# How the breaking time of a model Si–H bond responds to five changes

## The question

I model a Si–H bond at a local leakage hot spot as a harmonic ladder that breaks when it is excited above a top level. The leakage current holds the ratio of the upward to the downward rate constant at $U/D=$ 0.5. I want the sign and size of the change in the mean breaking time $T$ for each of these changes, made one at a time:

- **A.** The leakage current rises by 10 %.
- **B.** The coupling to the lattice rises by 10 %.
- **C.** The lattice warms from 300 K to 350 K.
- **D.** The ladder loses its top level.
- **E.** The leakage current is multiplied by 10.

## Premises

The levels $l=0,\dots,N$ are spaced by $\hbar\omega$, and I write $M=N+1$. The motion is a Markov process with constant rates: $(l+1)U$ for $l\to l+1$ and $lD$ for $l\to l-1$. The bond starts in level 0. The upward jump out of level $N$ breaks it, with no return.

The lattice, at temperature $\Theta$ and with coupling rate $\gamma$, contributes $\gamma n$ to $U$ and $\gamma(n+1)$ to $D$, where $n=1/(e^{\hbar\omega/k_B\Theta}-1)$. The leakage electrons add the same rate $w$ to both, and I take $w$ proportional to the local current density. Thus

$$U=w+\gamma n,\qquad D=U+\gamma .$$

I treat $w$, $\gamma$, $\Theta$ and $N$ as independent, so each stays fixed when another is changed.

I assume $\hbar\omega=$ 75 meV, $M=$ 20 and $\gamma=$ 10¹¹ s$^{-1}$, so that breaking takes an energy $M\hbar\omega=$ 1.50 eV. All numbers below belong to this model. The stated ratio $U/D$ means $U=\gamma$. At 300 K I have $n=$ 0.0582, so the current supplies the fraction $w/U=$ 0.942 of the upward rate.

## The mean time

Let $\tau_l$ be the mean time to first reach $l+1$ from $l$. The bond waits in level $l$ for a mean time $1/[(l+1)U+lD]$. It then jumps down with probability $lD/[(l+1)U+lD]$, in which case it needs a further $\tau_{l-1}+\tau_l$. Hence

$$\tau_l=\frac{1+lD\,(\tau_{l-1}+\tau_l)}{(l+1)U+lD},\qquad\text{or}\qquad (l+1)U\tau_l=1+lD\,\tau_{l-1}.$$

With $r=D/U$, the quantity $s_l=(l+1)U\tau_l$ obeys $s_l=1+rs_{l-1}$ and $s_0=1$, so it is a geometric sum. The bond has to pass every level in turn, and the times add:

$$T=\sum_{l=0}^{N}\tau_l=\frac1U\sum_{l=0}^{N}\frac{1}{l+1}\sum_{j=0}^{l}\left(\frac DU\right)^{j}.\tag{1}$$

This holds for any $U>0$ and $D\ge0$, whatever the drive strength.

Now I put $y=\gamma/U=r-1$. The geometric sum gives $\tau_l=(r^{l+1}-1)/[(l+1)\gamma]$, and therefore

$$\gamma T=\sum_{k=1}^{M}\frac{r^k-1}{k}=\sum_{k=1}^{M}\binom Mk\frac{y^k}{k}.\tag{2}$$

The two sums are equal because both vanish at $y=0$ and both have the derivative $(r^M-1)/y$.

## One exponent for all five changes

That derivative gives the sensitivity to the upward rate:

$$K\equiv-\left(\frac{\partial\ln T}{\partial\ln U}\right)_{\gamma}=\frac{d\ln(\gamma T)}{d\ln y}=\frac{r^M-1}{\gamma T}.\tag{3}$$

Since $\gamma T$ depends on the rates through $y$ alone,

$$d\ln T=-K\,d\ln U+(K-1)\,d\ln\gamma .\tag{4}$$

By the second sum in (2), $K$ is the mean of $k$ under the positive weights $\binom Mk y^k/k$. So $1<K<M$ for $M>1$. The derivative $dK/d\ln y$ is the variance of $k$ and is positive. As the drive grows, $K$ therefore falls, and in the limit $K\to1$ and $T\to M/U$.

For reasoning I want $K$ without doing the sum. At $r=2$ the terms of the first sum in (2) grow with $k$. I replace $1/k$ by its value $1/M$ at the top, drop the $-1$, and continue the geometric series downward without end. With $q=U/D$ this gives $\gamma T\approx q^{-M}/[M(1-q)]$. Using $d\ln q/d\ln U=1-q$, I get the estimate

$$K_0=M(1-q)-q,$$

which is 9.50 at the hot spot. I mark changed quantities with a prime and integrate (4) with the exponent frozen at $K_0$:

$$\frac{T'}{T}\approx\left(\frac{U'}{U}\right)^{-K_0}\left(\frac{\gamma'}{\gamma}\right)^{K_0-1}.\tag{5}$$

## Predictions by reasoning

**A. More current.** Adding the same amount to $U$ and $D$ speeds up the jumps and weakens their downward bias, so $T$ must fall. By (4) the current exponent is

$$p\equiv-\frac{\partial\ln T}{\partial\ln w}=K\,\frac wU .$$

Here $U$ rises by 9.42 %, and (5) predicts $T'/T\approx$ 0.425.

**B. Stronger lattice coupling.** Two effects compete. A larger $\gamma$ widens the gap $D-U$, which lengthens $T$, and raises the thermal part of $U$, which shortens it. With $\partial\ln U/\partial\ln\gamma=1-w/U$, equation (4) gives

$$\left(\frac{\partial\ln T}{\partial\ln\gamma}\right)_{w,\Theta}=p-1 .$$

The bond lasts longer if $p>1$. My estimate is $p\approx K_0w/U=$ 8.95, so I expect a longer life, and (5) predicts $T'/T\approx$ 2.13. Without current $p=0$, and the same change would shorten the life.

**C. Warmer lattice.** The occupation $n$ rises to 0.0907, so $U$ rises and $T$ falls. The lattice supplies the small share of $U$, which grows by 3.26 %, less than in A. Equation (5) predicts $T'/T\approx$ 0.737. From (4) and $dn/d(1/k_B\Theta)=-\hbar\omega\,n(n+1)$, the apparent activation energy is

$$E_a\equiv\frac{\partial\ln T}{\partial(1/k_B\Theta)}=K\,\frac{\gamma}{U}\,\hbar\omega\,n(n+1).\tag{6}$$

**D. One level fewer.** No $\tau_l$ depends on $N$, so removing the top level subtracts $\tau_N=(r^M-1)/(M\gamma)$ from $T$. By (3) this is the fraction $K/M$ of the whole:

$$\frac{T'}{T}=1-\frac KM .$$

With $K_0$ in place of $K$, I predict 0.525.

**E. Much more current.** The sign is that of A. The frozen exponent would give $T'/T\approx$ 5.27 × 10⁻¹⁰, but $K$ falls as $U$ grows, so I use bounds instead. The first term of the second sum in (2) is a lower bound, and $K>1$ in (3) gives an upper one:

$$\frac{M}{U'}<T'<\frac{r'^{\,M}-1}{\gamma}.$$

These put $T'/T$ between 1.90 × 10⁻⁵ and 5.79 × 10⁻⁵, above the frozen-exponent value.

## The calculation

At the hot spot, (2) gives $T=$ 1.11 × 10⁻⁶ s, and (3) gives $K=$ 9.43, against my estimate of 9.50. I evaluate (2) again for each change.

| Change | $U'/D'$ | Predicted $T'/T$ | Calculated $T'/T$ |
|---|---|---|---|
| A: current up 10 % | 0.522 | 0.425 | 0.437 |
| B: coupling up 10 % | 0.478 | 2.13 | 2.16 |
| C: lattice at 350 K | 0.508 | 0.737 | 0.741 |
| D: one level fewer | 0.500 | 0.525 | 0.528 |
| E: current times 10 | 0.905 | 1.90 × 10⁻⁵ to 5.79 × 10⁻⁵ | 3.43 × 10⁻⁵ |

All five signs are as predicted. For A to D the largest error of the prediction is 2.7 % of the calculated value, and E lies inside its bounds.

The current rise in A shortens the life more than the loss of a level in D, and that in turn shortens it more than the warming in C. Equation (6) gives $E_a=$ 43.5 meV, which is 2.9 % of the breaking energy. An Arrhenius slope taken at this hot spot therefore does not give the depth of the ladder.

The response to the lattice coupling is $p-1=$ 7.89 at the hot spot and $-1$ without current. Solving $Kw/U=1$ at 300 K, I find that it passes through zero at 0.35 % of the hot-spot current.

The current exponent is $p=$ 8.89 at the hot spot and 1.68 after change E. A power law $T\propto w^{-p}$ fixed by the value and slope at the hot spot, and projected to the current of E, gives a breaking time too short by a factor of 2.6 × 10⁴.

The relative breaking time $T'/T$ is plotted against the relative current $w'/w$ on logarithmic axes, with $M=$ 20, $\Theta=$ 300 K and $\gamma$ held fixed. The power law touches the exact result (2) at the hot spot but falls ever further below it as the current grows, because the exact curve flattens. The two bounds used for E are far apart at the hot spot and close in on the exact curve at high current, where the breaking time approaches $M/U'$.

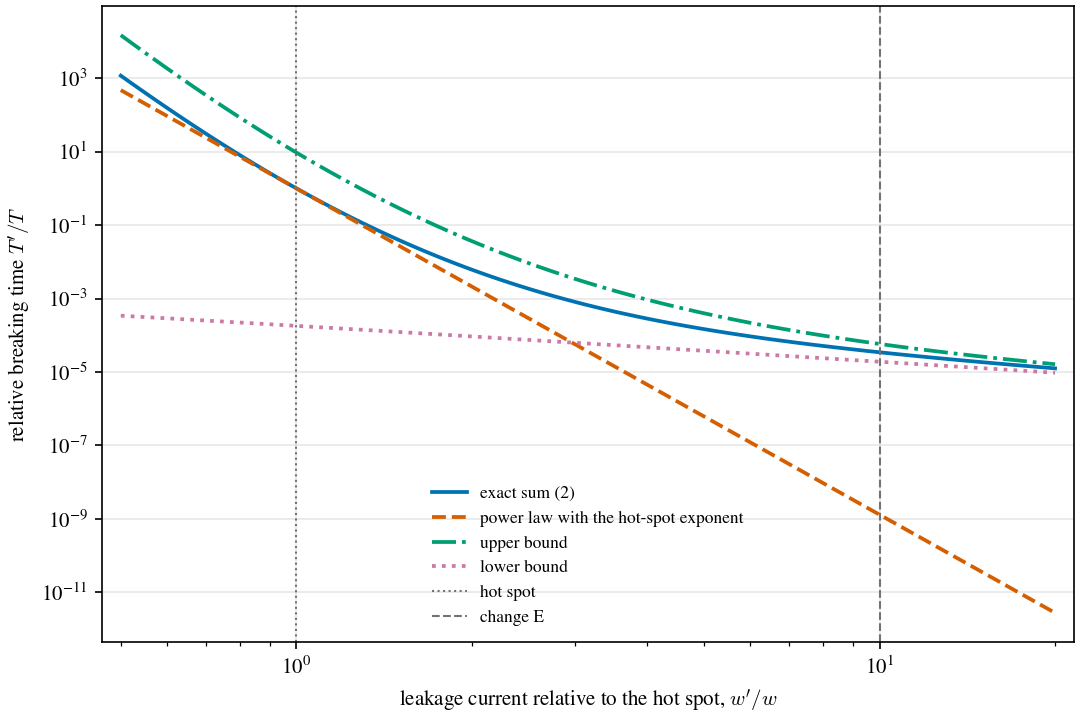

